# Predicting the saturation voltage of a source-gated transistor

## The device and its conventions

An n-channel source-gated transistor has a polycrystalline silicon film of thickness $t_s=$ 40 nm. The source metal lies on top of the film and forms a barrier to electrons. The gate lies below, behind an insulator of thickness $t_i$, and faces the source across both layers.

Voltages are measured from the source metal, $q>0$ is the elementary charge, and capacitances are per unit area:

$$C_i=\frac{\varepsilon_i\varepsilon_0}{t_i},\qquad C_s=\frac{\varepsilon_s\varepsilon_0}{t_s}.$$

The model rests on these premises:

- Fields under the source are vertical, and the film holds no dopant, trap or transit charge.
- Electrons collect in a thin sheet at the insulator, with density $n$ per area. The conduction band edge there lies $q\delta$ above their quasi-Fermi level $-qV$, with $\delta$ fixed.
- At the source metal the band edge lies $q\Phi_B$ above the source Fermi level.
- No field leaves the upper surface of the film beside the source, and the insulator holds no charge.
- Until the source pinches off, no voltage drops between the source edge and the drain, so $V=V_D$ at that edge.

## From charge balance to saturation voltage

Let $u=-E_C/q$, where $E_C$ is the band edge measured from the source Fermi level, and continue $u$ into the insulator without a band step. Then $u=-\Phi_B$ at the source metal, $u=V-\delta$ at the sheet and $u=V_G-\Phi_G$ at the gate, where $\Phi_G$ is a constant of the gate metal.

**Stop and predict.** Beside the source, electric flux from the gate ends on the electron sheet. Where else can it end under the source?

It can cross the film and end on the source metal. Beside the source, Gauss's law gives

$$qn=C_i(V_G-V_T-V),\qquad V_T=\Phi_G-\delta.$$

This sheet vanishes at $V=V_G-V_T$, the unit-slope law of an ordinary transistor. Under the source, the flux crossing the film must be subtracted:

$$qn=C_i(V_G-V_T-V)-C_s(V+B),\qquad B=\Phi_B-\delta.$$

Source pinch-off is the point $n=0$ at the source edge. Solving for $V$ gives

$$\boxed{V_{Dsat}=\gamma(V_G-V_T)-(1-\gamma)B,\qquad \gamma=\frac{C_i}{C_i+C_s}}$$

The slope $\gamma$ is below 1 because $C_s>0$. The constant is $-(1-\gamma)B$. An equivalent form is

$$V_{Dsat}+B=\gamma\,(V_G-V_T+B).$$

The result applies under the listed premises when it gives $V_{Dsat}>0$.

## The starting point

The film is given the static dielectric constant of crystalline silicon, $\varepsilon_s=$ 11.7 at 300 K (compiled value, Ioffe Institute). The other model parameters are assumed: $t_i=$ 50 nm, $\varepsilon_i=$ 4, $V_T=$ 2 V, $\Phi_B=$ 0.5 V and $\delta=$ 0.1 V. The gate is held at $V_G=$ 10 V.

These inputs give $C_i=$ 7.08 × 10⁻⁴ F/m², $C_s=$ 0.00259 F/m² and $\gamma=$ 0.215. The source pinches off at $V_{Dsat}=$ 1.40 V, whereas the unit-slope law gives 8 V.

**The question.** How does $V_{Dsat}$ respond, in sign and size, to each of the changes below? Each change starts again from this device, with all other parameters held fixed.

## Change 1: a higher gate voltage

The gate voltage rises by 2 V.

**Stop and predict.** Does $V_{Dsat}$ rise by the same amount?

**Reasoning.** The gate supplies an extra charge $C_i\Delta V_G$ per area. Raising $V$ by one unit removes charge through both capacitances, $C_i+C_s$ per area. Pinch-off therefore moves upward, but by less than the gate step:

$$\Delta V_{Dsat}=\frac{C_i}{C_i+C_s}\Delta V_G=\gamma\,\Delta V_G.$$

**Calculation.** The shift is 0.430 V. An ordinary transistor with the same threshold would shift by the full 2 V.

## Change 2: a slightly thicker film

The film grows from 40 nm to 44 nm.

**Stop and predict.** Does the thicker film pinch off at a lower or a higher drain voltage?

**Reasoning.** A thicker film has a smaller $C_s$. At the old pinch-off voltage, less flux reaches the source metal, so some electrons remain in the sheet. A higher drain voltage is needed to remove them.

For the size, write $\Delta t_s$ for the thickness step. To first order $C_s$ falls by $C_s\Delta t_s/t_s$, which leaves a charge $C_s(V_{Dsat}+B)\Delta t_s/t_s$. Dividing by $C_i+C_s$ gives

$$\Delta V_{Dsat}\approx\gamma(1-\gamma)(V_G-V_T+B)\frac{\Delta t_s}{t_s}.$$

**Calculation.** The first-order estimate is 0.142 V, and the full formula gives 0.139 V. The estimate is larger because $\gamma=t_s/(t_s+\ell)$, with $\ell=\varepsilon_s\varepsilon_0/C_i$, has the negative second derivative $-2\ell/(t_s+\ell)^3$.

## Change 3: half the insulator, or twice the film

Device A has its insulator thinned from 50 nm to 25 nm. Device B keeps the original insulator, but its film is thickened from 40 nm to 80 nm.

**Stop and predict.** Which device has the larger $V_{Dsat}$? Does the slope double in either one?

**Reasoning.** The slope depends on the capacitance ratio alone:

$$\gamma=\frac{1}{1+C_s/C_i}.$$

Device A doubles $C_i$, and device B halves $C_s$. Both halve $C_s/C_i$, so they have the same slope. Neither change alters $V_T$ or $B$, so their saturation voltages are also equal.

The slope rises but does not double, because the denominator keeps its 1. The factor is

$$\frac{\gamma_{\text{new}}}{\gamma}=\frac{2(C_i+C_s)}{2C_i+C_s}=\frac{2}{1+\gamma}<2.$$

**Calculation.** The factor is 1.65, which raises the slope to 0.354. Both devices saturate at 2.57 V, a shift of 1.17 V.

The single line shared by devices A and B climbs more steeply than that of the starting device, yet both lines stay below the unit-slope law and rise more slowly. Plotted is $V_{Dsat}$ against the gate voltage, with $V_T=$ 2 V and $B=$ 0.4 V held fixed.

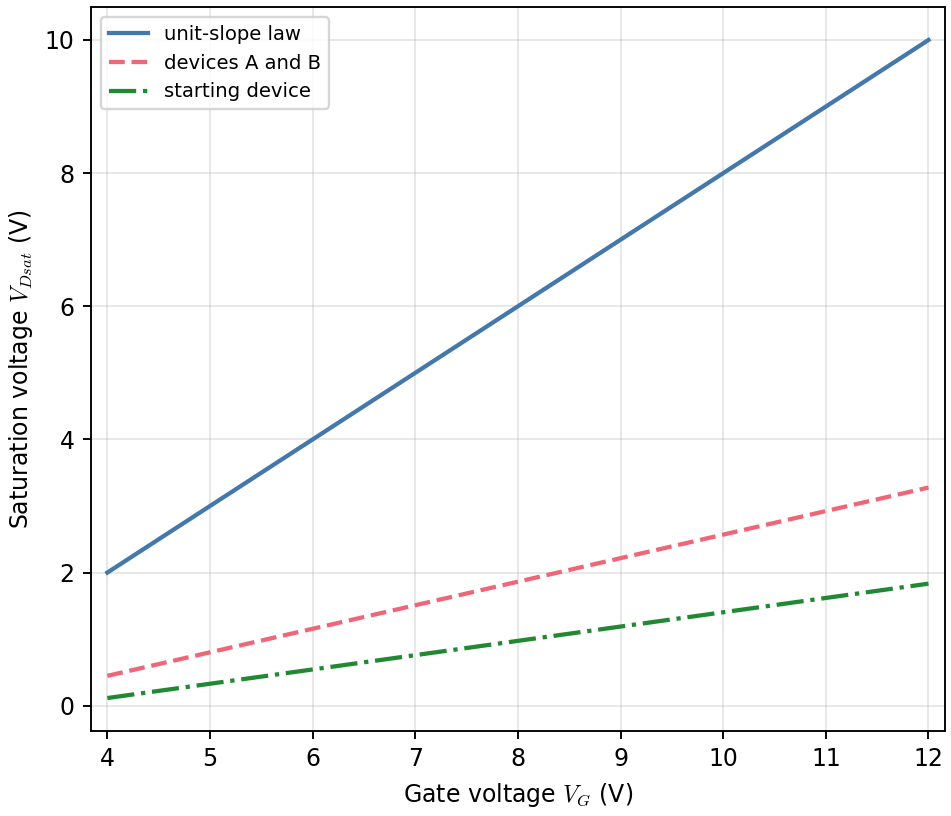

## Change 4: a higher source barrier

The barrier $\Phi_B$ rises by 0.1 V.

**Stop and predict.** Does the slope change, the constant, or both?

**Reasoning.** The slope contains the two capacitances but no barrier, so it stays fixed. The threshold $V_T=\Phi_G-\delta$ stays fixed too. At a given $V$, the higher barrier increases the potential difference across the film and sends an extra flux $C_s\Delta\Phi_B$ to the source metal. The sheet therefore empties at a lower drain voltage:

$$\Delta V_{Dsat}=-\frac{C_s}{C_i+C_s}\Delta\Phi_B=-(1-\gamma)\Delta\Phi_B.$$

The shift is negative and smaller in size than the barrier step.

**Calculation.** The shift is −0.0785 V, and the slope remains 0.215.

## Comparing the responses

| Device | Slope $\gamma$ | $V_{Dsat}$ (V) | Shift (V) |
|---|---:|---:|---:|
| Starting point | 0.215 | 1.40 | 0 |
| Higher gate voltage | 0.215 | 1.83 | 0.430 |
| Slightly thicker film | 0.231 | 1.54 | 0.139 |
| Half the insulator thickness | 0.354 | 2.57 | 1.17 |
| Twice the film thickness | 0.354 | 2.57 | 1.17 |
| Higher barrier | 0.215 | 1.33 | −0.0785 |

**One last prediction.** Both layers are made half as thick. What happens to $V_{Dsat}$?

Both capacitances double, so $C_s/C_i$ and $\gamma$ stay fixed. Since $V_T$ and $B$ are also unchanged, $V_{Dsat}$ remains 1.40 V.